# Lowering of the pull-in voltage by the Casimir force

**Student:** A Casimir force pulls a movable plate towards its electrode, so it helps the voltage close the gap. The claim is that a weak Casimir force lowers the pull-in voltage by the fraction $243\,C/(32\,k g^5)$. The 243 looks suspicious to me. What is being assumed?

**Lecturer:** These are the premises.

1. A rigid plate of area $S$ faces a fixed electrode of the same area. It stays parallel to it and moves along the normal on a linear spring of constant $k$.
2. The gap is $g$ when the spring is relaxed. At any other position it is $d$, so the spring is stretched by $g-d$.
3. The voltage $V$ is the potential difference between the two facing surfaces. The gap is vacuum, and the field is uniform between the plates, with edge fields left out.
4. Both plates are ideal metals at zero temperature. Casimir's law for parallel ideal-metal plates then gives an attractive force
$$F_\mathrm{C}=\frac{C}{d^4},\qquad C=\frac{\pi^2\hbar c\,S}{240}.$$
5. The electrostatic and Casimir forces add.
6. The voltage is raised slowly from zero, and the motion is damped, so the plate follows a stable equilibrium for as long as that equilibrium exists. The pull-in voltage $V_\mathrm{PI}$ is the voltage at which it ceases to exist.

**Student:** Then write down the energy. But the field energy $\varepsilon_0SV^2/(2d)$ grows as the gap closes. That would make the plates repel.

**Lecturer:** At fixed voltage the field energy alone does not give the force, because the source also gives up energy and belongs in the balance. The charge is $Q=\varepsilon_0SV/d$, the field holds $QV/2$, and the source has given up $QV$. The sum is $-QV/2$, up to a constant. The Casimir force follows from the energy $-C/(3d^3)$, because the derivative of that energy with respect to $d$ is $C/d^4$, and a positive derivative means attraction. The total is
$$U(d)=\frac{k}{2}(g-d)^2-\frac{\varepsilon_0SV^2}{2d}-\frac{C}{3d^3}.$$

**Student:** Three terms and five parameters. Can we thin that out?

**Lecturer:** Measure the gap in units of $g$ and define
$$s=\frac dg,\qquad w=\frac{\varepsilon_0SV^2}{2kg^3},\qquad \kappa=\frac{C}{kg^5}.$$
Here $w$ is a scaled squared voltage, and $\kappa$ is the Casimir force at the relaxed gap divided by $kg$. Dividing the energy by $kg^2$ gives
$$u(s)=\frac{(1-s)^2}{2}-\frac ws-\frac{\kappa}{3s^3}.$$
Its derivative is
$$u'(s)=-(1-s)+\frac{w}{s^2}+\frac{\kappa}{s^4}=\frac{w-f(s)}{s^2},\qquad f(s)=s^2(1-s)-\frac{\kappa}{s^2}.$$
An equilibrium is therefore a solution of $w=f(s)$.

**Student:** That gives equilibria, but you promised stable ones.

**Lecturer:** Differentiate once more:
$$u''(s)=-\frac{f'(s)}{s^2}-\frac{2\,[w-f(s)]}{s^3}.$$
At an equilibrium the second term vanishes, so $u''=-f'/s^2$. The equilibrium is a minimum of the energy where $f'(s)<0$. On a plot of $w$ against $s$, the stable positions lie where the curve falls with increasing $s$.

## The reference voltage

**Student:** Let me do the case without the Casimir force. With $\kappa=0$ the function is $f_0(s)=s^2(1-s)$, and $f_0'(s)=s(2-3s)$. It rises up to $s=2/3$ and falls beyond. The plate starts at $s=1$, on the falling side, and moves inwards until $s=2/3$. There
$$f_0(2/3)=\frac49\cdot\frac13=\frac4{27}.$$

**Lecturer:** Good. Setting $w=4/27$ in the definition of $w$ gives the reference pull-in voltage
$$V_0=\sqrt{\frac{8kg^3}{27\,\varepsilon_0S}}.$$

## The maximum with the Casimir force

**Student:** Now you will tell me that the same picture holds for $\kappa>0$. Why should it? The new term diverges at small $s$. There might be several maxima, or none.

**Lecturer:** Then count them. The derivative can be arranged as
$$f'(s)=2s-3s^2+\frac{2\kappa}{s^3}=\frac{2}{s^3}\left[\kappa-\frac{s^4(3s-2)}{2}\right].$$
For $s\le 2/3$ the subtracted term is zero or negative, so $f'>0$. For $s>2/3$ the subtracted term is a product of two positive increasing factors. It grows from $0$ at $s=2/3$ to $1/2$ at $s=1$. So for $0<\kappa<1/2$ there is one zero $s_*$ of $f'$, it lies between $2/3$ and $1$, and it satisfies
$$\kappa=\frac{s_*^4(3s_*-2)}{2}.\tag{1}$$
The function $f$ rises below $s_*$ and falls above it. Its value $M=f(s_*)$ is the largest value of $f$ for $s>0$.

**Student:** Could that maximum be negative? Then no real voltage would correspond to it.

**Lecturer:** Insert (1) into $f$:
$$M=s_*^2(1-s_*)-\frac{s_*^2(3s_*-2)}{2}=\frac{s_*^2(4-5s_*)}{2}.\tag{2}$$
This is positive when $s_*<4/5$. Since the right side of (1) increases with $s_*$, the condition is
$$\kappa<\frac12\left(\frac45\right)^4\left(\frac{12}5-2\right)=\frac15\left(\frac45\right)^4.$$
Under this condition the plate has a stable rest position at zero voltage: $f$ falls from $M>0$ at $s_*$ to $-\kappa<0$ at $s=1$, so it crosses zero in between.

**Student:** And as the voltage rises?

**Lecturer:** For each $w$ from zero up to $M$, the falling branch has one solution, which moves inwards continuously as $w$ grows. When $w$ exceeds $M$, the difference $w-f(s)$ is positive at every $s$. Then $u'>0$ throughout, the energy decreases as the gap closes, and nothing stops the plate before contact. So pull-in occurs at $w=M$, and because $w$ is proportional to $V^2$,
$$\frac{V_\mathrm{PI}}{V_0}=\sqrt{\frac{27M}{4}}.\tag{3}$$

## The first-order shift

**Student:** Here is my objection. To find $M$ you need $s_*$, and (1) is a fifth-degree equation. If you simply put $s=2/3$ into the Casimir term, you ignore the shift of the pull-in position.

**Lecturer:** Bound $M$ from both sides and the shift takes care of itself. Since $M$ is the maximum, it is at least the value of $f$ at $2/3$:
$$M\ge f(2/3)=\frac4{27}-\frac{9\kappa}{4}.$$
In the other direction, $f_0(s_*)$ cannot exceed the maximum of $f_0$, so
$$M=f_0(s_*)-\frac{\kappa}{s_*^2}\le\frac4{27}-\frac{\kappa}{s_*^2}.$$
Together these give
$$\frac1{s_*^2}\le\frac{4/27-M}{\kappa}\le\frac94.\tag{4}$$

**Student:** The left side still contains $s_*$.

**Lecturer:** Its limit is enough. From (1) and $s_*>2/3$,
$$s_*-\frac23=\frac{2\kappa}{3s_*^4}<\frac{2\kappa}{3}\left(\frac32\right)^4=\frac{27\kappa}{8}.$$
So $s_*\to2/3$ as $\kappa\to0$, and the left side of (4) tends to $9/4$ as well. The quotient is squeezed, which proves
$$M=\frac4{27}-\frac94\kappa+o(\kappa),$$
where $o(\kappa)$ denotes a term that vanishes faster than $\kappa$.

**Student:** So the position shifts at first order, but the height of the maximum does not notice it at that order.

**Lecturer:** Yes. The slope of $f_0$ vanishes at $2/3$, so a displacement proportional to $\kappa$ changes $f_0$ by a term of order $\kappa^2$.

**Student:** I would have evaluated the Casimir term at the initial gap, $s=1$. That gives $\kappa$ instead of $9\kappa/4$.

**Lecturer:** And it would miss the factor $9/4$. The voltage is limited at the maximum of $f$, where the gap has already shrunk to two thirds of $g$ at leading order. Now divide by $4/27$:
$$\frac{27M}{4}=1-\frac{27}{4}\cdot\frac94\,\kappa+o(\kappa)=1-\frac{243}{16}\kappa+o(\kappa).$$

**Student:** There is the 243, but over 16. The claim has 32.

**Lecturer:** This is the fractional drop of the squared voltage. Call it $\delta$. By (3), the fractional drop of the voltage is
$$1-\sqrt{1-\delta}=\frac{\delta}{1+\sqrt{1-\delta}}=\frac\delta2+o(\delta).$$
The square root supplies the missing factor of two:
$$\boxed{\frac{V_0-V_\mathrm{PI}}{V_0}=\frac{243}{32}\,\kappa+o(\kappa)=\frac{243\,C}{32\,kg^5}+o(C)}$$
with $k$, $g$ and $S$ held fixed as $C\to0$. Inserting $C$ gives the leading term as
$$\frac{243}{32}\cdot\frac{\pi^2\hbar c\,S}{240\,kg^5}.$$

## Which gap is meant?

**Student:** One more complaint. Suppose I measure the gap at zero voltage. The Casimir force has already pulled the plate in, so I do not measure $g$.

**Lecturer:** Then the coefficient changes. At $w=0$ the rest position $s_0$ obeys $f(s_0)=0$, or
$$1-s_0=\frac{\kappa}{s_0^4}.$$
Since $s_0>s_*>2/3$, the right side vanishes with $\kappa$. Hence $s_0\to1$, and $s_0=1-\kappa+o(\kappa)$. The measured gap is $g_\mathrm r=gs_0$, so $g=g_\mathrm r(1+\kappa)+o(\kappa)$. The reference voltage scales as $g^{3/2}$, which gives
$$V_0(g)=V_0(g_\mathrm r)\left[1+\frac32\kappa+o(\kappa)\right].$$
Multiplying by the boxed result,
$$\frac{V_\mathrm{PI}}{V_0(g_\mathrm r)}=1-\left(\frac{243}{32}-\frac32\right)\kappa+o(\kappa)=1-\frac{195}{32}\kappa+o(\kappa).$$
The coefficient $243/32$ belongs to the convention in which $g$ is the gap with the spring relaxed.

## A numerical illustration

**Student:** Let me try numbers. I take a model metal plate, 10 µm square, with a relaxed gap of 150 nm and a spring constant of 0.5 N/m. Which metal should I choose?

**Lecturer:** The premises replace the metal by an ideal one, so no property of a particular metal enters the formula. The numbers belong to this ideal-metal model.

**Student:** The Casimir coefficient $C$ is then 1.30 × 10⁻³⁷ N m⁴, and the ratio $\kappa=C/(kg^5)$ is 0.00342.

**Lecturer:** Compare it with the limit $\frac15(4/5)^4$, which is 0.0819. Your $\kappa$ lies below it, so the plate has a stable rest position at zero voltage.

**Student:** Without the Casimir force the pull-in voltage $V_0$ is 0.751 V. The first-order formula lowers it by 2.60 %, which is 19.5 mV.

**Lecturer:** Now check the expansion against the full force balance. Solve (1) numerically for $s_*$, then use (2) and (3).

**Student:** I find $s_*$ = 0.67750 and a lowering of 2.59 %. The first-order value exceeds the full one by 0.34 % of the lowering itself. For this model plate, the Casimir force therefore takes 19.5 mV off the pull-in voltage.

The plot below shows the fractional lowering against $\kappa$, the only parameter left in it, with $g$ taken as the relaxed gap. At the $\kappa$ of the model plate the first-order line and the full force balance can hardly be told apart. Towards the right of the plot the full curve bends upwards, and the first-order formula then gives too small a lowering.

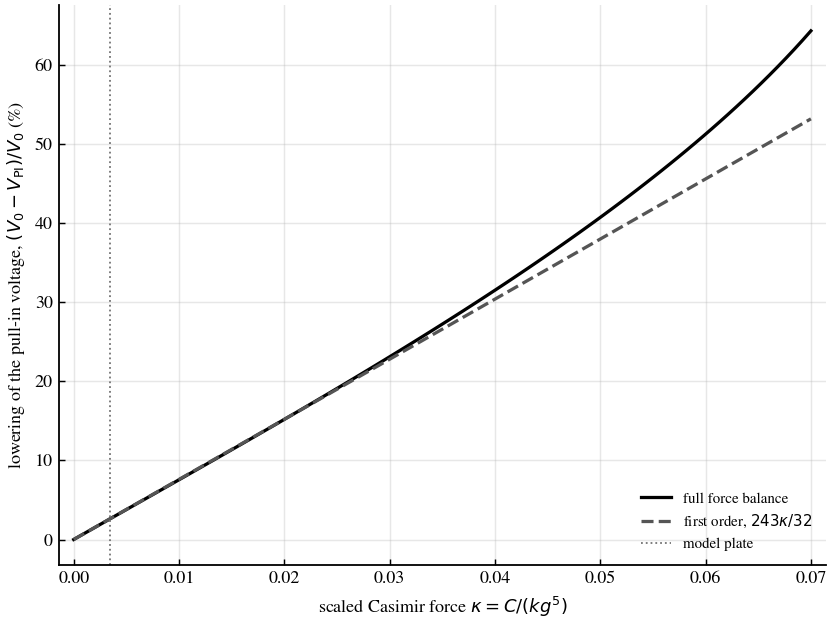

